# Inferring a thin-oxide growth law from three thickness readings

## The problem

Si(100) is oxidised in a rapid thermal furnace at 1000 °C. The readings below are made up for this exercise and rounded to two decimals.

| Oxidation time (s) | Oxide thickness (nm) |
|---|---|
| 30 | 3.14 |
| 60 | 4.79 |
| 120 | 7.22 |
| 180 | 9.27 |

The errors of the readings are independent, each with standard deviation $\sigma$ = 0.01 nm, rounding included. The model is a linear rate plus an excess that decays with thickness,

$$\frac{dx}{dt}=k+C\,e^{-x/L},\qquad k,\,C,\,L>0 .$$

Its premises are constant temperature and oxidant pressure from $t=0$ on, and an oxide-free surface at $t=0$, so $x(0)=0$.

**Task.** Find $k$, $C$ and $L$ from the last three readings, with their standard errors. Then test the model on the first reading.

## Step 1: Solve the rate law

Set $u=e^{x/L}$ and $r=C/k$. Then

$$\frac{du}{dt}=\frac{u}{L}\frac{dx}{dt}=\frac{k}{L}(u+r),$$

so $u+r$ grows exponentially. For a general initial thickness $x_0$,

$$x(t)=L\ln\!\left[\left(e^{x_0/L}+\frac{C}{k}\right)e^{kt/L}-\frac{C}{k}\right].$$

With $x_0=0$, the lead over the line $kt$ is

$$x-kt=L\ln\!\left[1+\frac{C}{k}\left(1-e^{-kt/L}\right)\right]\;\longrightarrow\;\Delta=L\ln\!\left(1+\frac{C}{k}\right)\quad(t\to\infty).$$

## Step 2: Eliminate two unknowns

The last three readings $x_1,x_2,x_3$ are taken at $\tau,2\tau,3\tau$ with $\tau$ = 60 s. Let $u_n=e^{x_n/L}$, $u_0=1$ and $q=e^{k\tau/L}$. The solution gives $u_n+r=(1+r)q^n$. Successive differences of $u_n$ therefore form a geometric sequence:

$$\frac{u_2-u_1}{u_1-1}=\frac{u_3-u_2}{u_2-u_1}=q .$$

The first equality contains $L$ as its one unknown. Write the thickness increments as $d_1=x_1$, $d_2=x_2-x_1$, $d_3=x_3-x_2$, and let $\lambda=1/(2L)$. Taking the logarithm of the second ratio divided by the first gives

$$G(\lambda)=\lambda(d_3-d_1)+\ln\frac{\sinh(\lambda d_1)\,\sinh(\lambda d_3)}{\sinh^2(\lambda d_2)}=0 .$$

**There is one root.** The increments are 4.79, 2.43 and 2.05 nm, so $d_1>d_2>d_3$ and $d_1d_3>d_2^2$.

- As $\lambda\to0$, $G\to\ln(d_1d_3/d_2^2)>0$.
- As $\lambda\to\infty$, $G$ approaches $2\lambda(d_3-d_2)$, which tends to $-\infty$.
- In between, $G$ falls steadily. To see this, put $y_i=\lambda d_i$ and $g(y)=y\coth y$. Then

$$\lambda\frac{dG}{d\lambda}=y_3-y_1+g(y_1)+g(y_3)-2g(y_2),\qquad g'(y)=\frac{\sinh 2y-2y}{2\sinh^2y}.$$

For $y>0$, $g'$ lies between 0 and 1: the numerator is positive, and $g'<1$ is equivalent to $1-e^{-2y}<2y$. Hence $g(y_3)<g(y_2)$ and $g(y_1)-g(y_2)<y_1-y_2$, which gives $\lambda\,dG/d\lambda<y_3-y_2<0$.

## Step 3: Put in the readings

The numerical root is $L$ = 2.14 nm. The other parameters follow in closed form:

$$q=\frac{u_2-u_1}{u_1-1},\qquad k=\frac{L}{\tau}\ln q,\qquad C=k\,\frac{u_1-q}{q-1}.$$

The last expression comes from $u_1+r=(1+r)q$. The values are $q$ = 2.37, $k$ = 0.0307 nm/s and $C$ = 0.158 nm/s.

The slope between the last two readings is 0.0342 nm/s. It exceeds the inferred $k$ because the excess term is positive at every finite thickness. Reading $k$ directly from that slope would therefore bias it upward.

## Step 4: Carry the errors through

Let $\theta=kt/L$, so that $u=(1+r)e^\theta-r$. At fixed time, small parameter changes give

$$\frac{\delta x}{L}=\ln u\;\delta\ln L+\frac{(u+r)\,\delta\theta+(e^\theta-1)\,\delta r}{u},$$

with $\delta\theta=\theta(\delta\ln k-\delta\ln L)$ and $\delta r=r(\delta\ln C-\delta\ln k)$. Define

$$b=\frac{r(e^\theta-1)}{u},\qquad c=\theta\left(1+\frac{r}{u}\right).$$

Each reading then supplies one row of a matrix $A$:

$$\frac{\delta x}{L}=(c-b)\,\delta\ln k+b\,\delta\ln C+\left(\frac{x}{L}-c\right)\delta\ln L .$$

Three readings make $A$ square. With $S=A^{-1}$, the relative parameter errors and their standard deviations are, to first order in the reading errors,

$$\delta\ln p_i=\frac1L\sum_j S_{ij}\,\delta x_j,\qquad \frac{\sigma_{p_i}}{p_i}=\frac{\sigma}{L}\sqrt{\sum_j S_{ij}^2},\qquad (p_1,p_2,p_3)=(k,C,L).$$

The table gives the relative change of each parameter, in percent, when one reading rises by $\sigma$. The last column combines the three independent errors.

| Parameter | $x_1$ raised | $x_2$ raised | $x_3$ raised | Standard error (%) |
|---|---|---|---|---|
| $k$ | 0.702 | −1.91 | 1.23 | 2.37 |
| $C$ | 3.09 | −3.71 | 1.40 | 5.02 |
| $L$ | −2.48 | 4.29 | −1.95 | 5.32 |

The middle reading has the largest weight in all three parameters. In every column $C$ and $L$ move in opposite directions, so their errors are anticorrelated.

The linear step can be checked by solving $G=0$ again with $x_2$ raised by $\sigma$. The root moves by 0.0934 nm, against 0.0916 nm from the linear formula.

## Step 5: Find the late-time lead and its error

The inferred parameters give $\Delta$ = 3.88 nm. At the last reading the lead is 3.74 nm. Because the parameter errors are correlated, they must be combined before squaring:

$$\frac{\delta\Delta}{L}=\ln(1+r)\,\delta\ln L+\frac{r}{1+r}\left(\delta\ln C-\delta\ln k\right).$$

Inserting the rows of $S$ gives

$$\sigma_\Delta=\sigma\sqrt{\sum_j h_j^2},\qquad h_j=\ln(1+r)\,S_{3j}+\frac{r}{1+r}\left(S_{2j}-S_{1j}\right),$$

which evaluates to 0.16 nm.

## Step 6: Test the reading that was left out

At 30 s the inferred law predicts 3.12 nm; the reading is 3.14 nm. Let $a_i$ be the row of coefficients from Step 4, evaluated at this time. The prediction has standard error

$$\sigma_{\rm pred}=\sigma\sqrt{\sum_j w_j^2},\qquad w_j=\sum_i a_iS_{ij},$$

or 0.026 nm. The left-out reading has its own independent error, so the difference between reading and prediction has standard deviation $\sqrt{\sigma^2+\sigma_{\rm pred}^2}$ = 0.028 nm. The actual difference is 0.018 nm, which is smaller. This reading gives no ground for rejecting the model.

The inferred growth curve runs through the three readings that fixed it, passes close to the left-out one at 30 s, and approaches the line $kt+\Delta$ from below. Plotted is the oxide thickness against time at 1000 °C, with $x(0)=0$ and with $k$, $C$ and $L$ held at their values from Step 3.

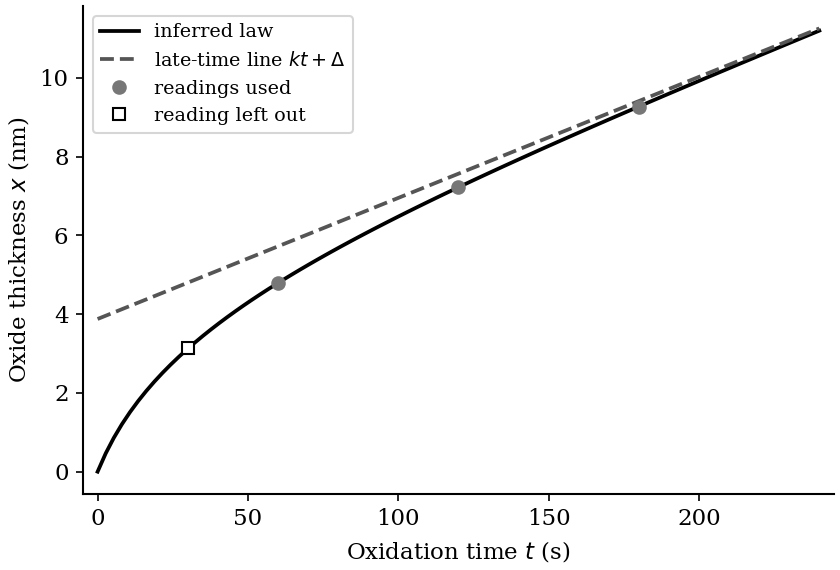

## Answer

| Quantity | Value | Standard error |
|---|---|---|
| $k$ (nm/s) | 0.0307 | 7.30 × 10⁻⁴ |
| $C$ (nm/s) | 0.158 | 0.00793 |
| $L$ (nm) | 2.14 | 0.114 |
| $\Delta$ (nm) | 3.88 | 0.161 |